# Hartmann braking of a field-aligned melt vortex

## Premises and notation

**The model.** A liquid of density $\rho$, kinematic viscosity $\nu$ and electrical conductivity $\sigma$ fills the gap between parallel walls at $z=\pm a/2$. The walls are at rest, no-slip and electrically insulating, and a uniform field $\mathbf B=B\,\mathbf e_z$ with $B>0$ is normal to them. For a crucible in a transverse field, $z$ is horizontal and the planes stand for the parts of the wall that the field crosses. The liquid is incompressible, isothermal and unbounded along the walls, with no background rotation or driving force. The vortex has its axis along $z$ and varies across the field on a length $\ell$.

**The equations.** The amplitude is taken small enough that terms quadratic in the motion, advection included, can be dropped. The magnetic diffusion time $\mu_0\sigma\ell^2$ is taken short compared with the decay time, so the electric field derives from a potential $\phi$. The velocity $\mathbf u$, pressure $P$ and current density $\mathbf j$ then obey

$$\rho\,\partial_t\mathbf u=-\nabla P+\rho\nu\nabla^2\mathbf u+\mathbf j\times\mathbf B,\qquad \mathbf j=\sigma(-\nabla\phi+\mathbf u\times\mathbf B),\tag{1}$$

with $\nabla\cdot\mathbf u=\nabla\cdot\mathbf j=0$, and with $\mathbf u=0$ and $j_z=0$ on the walls.

**Which length is in the Hartmann number.** Define

$$\delta=\frac1B\sqrt{\frac{\rho\nu}{\sigma}},\qquad \mathrm{Ha}=\frac a\delta,\qquad \tau_J=\frac{\rho}{\sigma B^2}=\frac{\delta^2}{\nu},\qquad K=\frac a\ell .$$

Thus $\mathrm{Ha}$ is based on the full gap, and $\tau_J$ is the Joule time. A decay time means the time in which the velocity falls by a factor $e$. The result to be derived, for $\mathrm{Ha}\gg1$ and $K^2\ll\mathrm{Ha}$, is the decay time

$$\tau_H=\frac{a}{2B}\sqrt{\frac{\rho}{\sigma\nu}}=\frac{a^2}{2\nu\,\mathrm{Ha}}=\frac{\mathrm{Ha}}{2}\,\tau_J .\tag{2}$$

**Why the Joule time drops out.** For motion across the field, the Lorentz force is $-\sigma\nabla\phi\times\mathbf B-\sigma B^2\mathbf u$. Its second term, taken alone, would stop the liquid in the time $\tau_J$. Write the velocity as $\mathbf u=\nabla\psi\times\mathbf e_z$, and let $\perp$ mark components across the field. Then $\mathbf u\times\mathbf B=-B\nabla_\perp\psi$, and

$$\mathbf j_\perp=-\sigma\nabla_\perp(\phi+B\psi).\tag{3}$$

If $\psi$ does not depend on $z$, the potential $\phi=-B\psi$ cancels the whole current and with it the force. Such a column violates the no-slip condition, so the braking has to be found from the walls.

**The common starting point.** Let $\omega=(\nabla\times\mathbf u)_z$. The $z$ component of the curl of the momentum equation, and the divergence of Ohm's law, give

$$\partial_t\omega=\nu\nabla^2\omega+\frac B\rho\,\partial_zj_z,\qquad \nabla^2\phi=B\omega,\qquad j_z=-\sigma\,\partial_z\phi .\tag{4}$$

On the walls $\omega=0$ and $\partial_z\phi=0$.

## Route 1: boundary layers and the closure of the current

**Split the gap.** Suppose that the flow consists of a core, with velocity $\mathbf U$ and vorticity $\Omega$ independent of $z$, and a thin layer on each wall. Let $n$ be the distance from a wall. Take the pressure and the potential as constant across each layer.

**The layer profile.** Subtract the core momentum equation from that in the layer. The gradients of pressure and potential cancel. Drop the time derivative and the lateral viscous term of the difference $\mathbf u-\mathbf U$, which leaves

$$\nu\,\partial_n^2(\mathbf u-\mathbf U)=\frac{\sigma B^2}{\rho}(\mathbf u-\mathbf U).$$

The solution that vanishes on the wall and joins the core is the Hartmann layer,

$$\mathbf u=\mathbf U\left(1-e^{-n/\delta}\right).\tag{5}$$

**The layer carries a current.** The slowed liquid feels the electric field of the core but has a smaller $\mathbf u\times\mathbf B$. Its current density exceeds that of the core by $\sigma(\mathbf u-\mathbf U)\times\mathbf B$. Integration across the layer gives the sheet current on each wall,

$$\mathbf I=-\sigma\,\mathbf U\times\mathbf B\int_0^\infty e^{-n/\delta}\,dn=-\sigma\delta\,\mathbf U\times\mathbf B .$$

Since $\nabla_\perp\cdot(\mathbf U\times\mathbf B)=B\Omega$, the sheet has the divergence $\nabla_\perp\cdot\mathbf I=-\sigma\delta B\,\Omega$.

**Where insulation enters.** No current crosses the wall, so the core must supply this divergence. The core current flowing toward the upper wall is $j_z$, and that flowing toward the lower wall is $-j_z$. Charge conservation therefore requires, for the core current,

$$j_z(\pm a/2)=\mp\,\sigma\delta B\,\Omega .$$

**From the edges to the interior.** In the first of equations (4), the terms containing $\Omega$ are independent of $z$. Hence $\partial_zj_z$ is independent of $z$ too, and $j_z$ is linear between its edge values:

$$j_z=-\frac{2\sigma\delta B\,\Omega}{a}\,z .\tag{6}$$

**The braking law.** Insert (6) into (4) and drop the lateral viscous term $\nu\nabla_\perp^2\Omega$. With $\sigma B^2/\rho=\nu/\delta^2$,

$$\partial_t\Omega=-\frac{2\sigma B^2\delta}{\rho a}\,\Omega=-\frac{2\nu}{a\delta}\,\Omega .$$

The decay time is $a\delta/(2\nu)$, which is (2). The factor 2 counts the walls. The width $\ell$ does not appear, so the vortex fades without changing its shape.

**What force acts on the core.** By (3), the lateral current integrated over the gap is a gradient. It is also free of divergence, so it vanishes for a vortex whose currents die away at large distance. The core therefore carries the return current $-2\mathbf I/a=(2/\mathrm{Ha})\,\sigma\,\mathbf U\times\mathbf B$. This is the fraction $2/\mathrm{Ha}$ of the current that would flow without an electric field, which accounts for $\tau_H/\tau_J=\mathrm{Ha}/2$.

**Where the energy goes.** Per unit area of one wall, profile (5) gives the viscous and Joule losses

$$\rho\nu\int_0^\infty|\partial_n\mathbf u|^2\,dn=\frac{\rho\nu U^2}{2\delta},\qquad \sigma B^2\int_0^\infty|\mathbf u-\mathbf U|^2\,dn=\frac{\rho\nu U^2}{2\delta}.$$

The two are equal, and the two walls together remove $2\rho\nu U^2/\delta$. The kinetic energy per unit area, $\rho aU^2/2$, thus decays in the time $\tau_H/2$.

## Route 2: normal modes of the whole gap

**Separate the variables.** This route makes no division into core and layers. Choose a lateral pattern $f$ with $\nabla_\perp^2f=-k^2f$ and $k=1/\ell$, for example the circular vortex $f=J_0(kr)$, where $r$ is the distance from the axis and $J_0$ a Bessel function. Put

$$\omega=W(z)\,f\,e^{-\lambda t},\qquad \phi=\Phi(z)\,f\,e^{-\lambda t}.$$

The velocity follows from $\psi=\omega/k^2$. Its inertial, viscous and Lorentz terms all have the form $\nabla(\cdot)\times\mathbf e_z$, so (1) holds with uniform pressure once (4) holds. Equations (4) become

$$-\lambda W=\nu(W''-k^2W)-\frac{\sigma B}{\rho}\Phi'',\qquad \Phi''-k^2\Phi=BW,\tag{7}$$

with $W=\Phi'=0$ at $z=\pm a/2$. We seek modes even in $z$.

**An oscillating solution.** For $W=\cos pz$ with $p>0$, the second equation is solved by $\Phi=-B\cos pz/(p^2+k^2)$. The first then gives

$$\lambda=\frac{\nu k^2}{1-\chi}+\frac{\chi}{\tau_J},\qquad \chi=\frac{p^2}{p^2+k^2}.\tag{8}$$

The number $\chi$ lies between 0 and 1 and is the fraction of the Joule rate that the mode feels. The walls have yet to fix it.

**A second solution with the same rate.** For $W=\cosh qz$ one has $\Phi=B\cosh qz/(q^2-k^2)$ and

$$\lambda=-\nu(q^2-k^2)+\frac{1}{\tau_J}\,\frac{q^2}{q^2-k^2}.$$

Substitution shows that this equals (8) when

$$q^2=k^2+\frac{1-\chi}{\delta^2}.\tag{9}$$

**Impose the wall conditions.** No slip selects the combination

$$W=\frac{\cos pz}{\cos(pa/2)}-\frac{\cosh qz}{\cosh(qa/2)} .\tag{10}$$

The same combination of the two potentials has $\Phi'(a/2)=0$ if

$$\frac{p\tan(pa/2)}{p^2+k^2}=\frac{q\tanh(qa/2)}{q^2-k^2}.$$

With (8) and (9) this reads

$$\chi(1-\chi)\,\frac{\tan(pa/2)}{p}=\delta^2q\tanh(qa/2),\qquad p^2a^2=\frac{K^2\chi}{1-\chi}.\tag{11}$$

No condition on the size of $\mathrm{Ha}$ or $K$ has been used so far.

**Which root is the vortex.** As $pa$ runs from 0 to $\pi$, the left side of (11) goes from zero to infinity while the right side stays positive and finite. A root therefore lies in this interval, and its cosine has no node in the gap. For $\pi<pa<2\pi$ the tangent is negative and there is no root. Roots with $pa>2\pi$ have $\chi>4\pi^2/(4\pi^2+K^2)$, so by (8) they decay at a fraction of the Joule rate that stays finite as the field grows. The aligned vortex is the root with $pa<\pi$.

**Let the field grow at fixed $K$.** On this branch $1-\chi>K^2/(\pi^2+K^2)$ and $\tan(pa/2)/p\ge a/2$. The right side of (11) is at most $\delta\sqrt{1+K^2/\mathrm{Ha}^2}$. Hence $\chi$ is of order $1/\mathrm{Ha}$ at most. By (9), $qa$ is then of order $\mathrm{Ha}$, and the hyperbolic tangent differs from 1 by an exponentially small amount. Expanding both sides of (11) gives

$$\frac a2\,\chi(1-\chi)\left(1+\frac{K^2\chi}{12}\right)=\delta\left(1-\frac\chi2\right)$$

up to relative terms of order $\mathrm{Ha}^{-2}$. One iteration yields

$$\chi=\frac{2}{\mathrm{Ha}}\left[1+\frac{1-K^2/6}{\mathrm{Ha}}+O(\mathrm{Ha}^{-2})\right].$$

**The rate.** Insert this into (8), using $1/\tau_J=\nu\,\mathrm{Ha}^2/a^2$:

$$\lambda=\frac{2\nu\,\mathrm{Ha}}{a^2}\left[1+\frac{1+K^2/3}{\mathrm{Ha}}+O(\mathrm{Ha}^{-2})\right].\tag{12}$$

The leading term is $1/\tau_H$, which proves (2) a second time.

## What each route assumes

**Shared premises.** Both routes use the linear equations (1), an electric field derived from a potential, and plane, insulating, no-slip walls normal to a uniform field.

**Route 1 assumes the structure of the flow.** It accepts any lateral pattern of scale $\ell$, but it postulates a columnar core and thin, quasi-steady layers. Its own solution gives the size of what was dropped:

- The time derivative in the layer, compared with the Lorentz term, is $\tau_J/\tau_H=2/\mathrm{Ha}$.
- The lateral viscous term in the layer is of relative order $\delta^2/\ell^2=K^2/\mathrm{Ha}^2$. So is the change of potential across the layer, $\delta^2B\Omega$, compared with $\phi\sim B\Omega\ell^2$.
- The change of potential along the core is of order $a\delta B\Omega$ by (6), and so of relative order $K^2/\mathrm{Ha}$.
- The lateral viscous term in the core, compared with the braking term, is of order $\nu\tau_H/\ell^2=K^2/(2\,\mathrm{Ha})$.

All four are small when $\mathrm{Ha}\gg1$ and $K^2\ll\mathrm{Ha}$.

**Route 2 assumes separability and derives the structure.** It needs a single lateral wavenumber and a single exponential in time, and it takes the large-field limit at the end. In (10), the hyperbolic term becomes the layer (5), because $q\to1/\delta$. The cosine is the core, and its fractional drop from midplane to wall is

$$1-\cos(pa/2)\simeq\frac{K^2}{4\,\mathrm{Ha}} .$$

The columnar core postulated in Route 1 thus follows from $K^2\ll\mathrm{Ha}$.

**The first correction needs Route 2.** Keeping the lateral viscous term in Route 1 would add $\nu k^2$ to the rate. Equation (12) adds $2\nu/a^2+\tfrac23\nu k^2$ instead. The difference in the $k^2$ term, $-\tfrac13\nu k^2$, comes from the expansion of the tangent, that is, from the curvature of the core profile, which Route 1 excludes.

**Both wall conditions are needed.** On insulating walls free of stress, the condition $W=0$ is replaced by $W'=0$. Constant $W$ and $\Phi$ then solve (7) with $\lambda=\nu k^2$, and the field does not brake this column. On perfectly conducting no-slip walls held at $\phi=0$, the cosine with $p=\pi/a$ meets both conditions by itself. Equation (8) then gives

$$\lambda_c=\nu\left(k^2+\frac{\pi^2}{a^2}\right)+\frac{\pi^2}{\pi^2+K^2}\,\frac1{\tau_J},\tag{13}$$

whose magnetic part tends to the Joule rate for a wide vortex.

## A model silicon melt in a transverse field

**Inputs.** The field is 0.3 T. A model liquid stands for the silicon melt, with the assumed round values $\rho$ = 2500 kg/m³, $\sigma$ = 1.0 × 10⁶ S/m and $\nu$ = 3.0 × 10⁻⁷ m²/s. The crucible is represented by insulating planes an assumed 0.5 m apart, and the vortex has an assumed wavenumber of 20 m⁻¹, so $K$ = 10. The results belong to this model.

| Quantity | Value |
|---|---|
| Hartmann number $\mathrm{Ha}$ | 5480 |
| Layer thickness $\delta$ | 0.0913 mm |
| Joule time $\tau_J$ | 0.0278 s |
| Braking time $\tau_H$ from (2) | 76.1 s |
| $1/\lambda$ from (8) and the root of (11) | 75.6 s |
| $1/\lambda_c$ for conducting walls, from (13) | 0.309 s |

**The premises in numbers.** Here $K^2/\mathrm{Ha}$ = 0.018, and the magnetic diffusion time $\mu_0\sigma\ell^2$ = 0.0031 s is less than a thousandth of $\tau_H$. The rate from the root of (11) exceeds $1/\tau_H$ by 0.63 %, and the correction term in (12) gives 0.63 %. The aligned vortex of the model decays over 2740 Joule times, and by (2) doubling the field halves its braking time while it quarters $\tau_J$.

The decay time of the model vortex is plotted against the field, with the liquid, the gap $a$ = 0.5 m and $K$ = 10 held fixed. Between insulating walls, $1/\lambda$ lies below $\tau_H$ in weak fields, where lateral viscosity matters, and joins $\tau_H\propto1/B$ well above the field of 0.0055 T at which $\mathrm{Ha}=K^2$. Between conducting walls, $1/\lambda_c$ instead comes to fall as $1/B^2$, parallel to the Joule time and a factor $1+K^2/\pi^2$ = 11 above it.

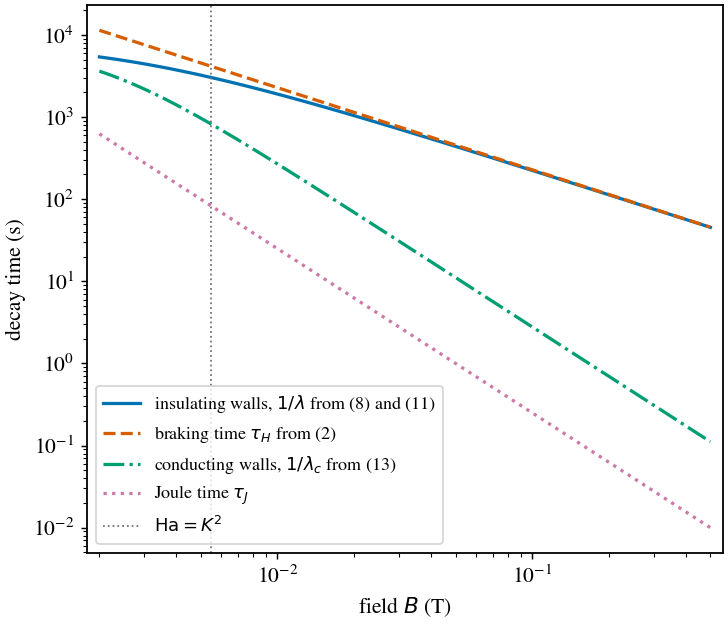

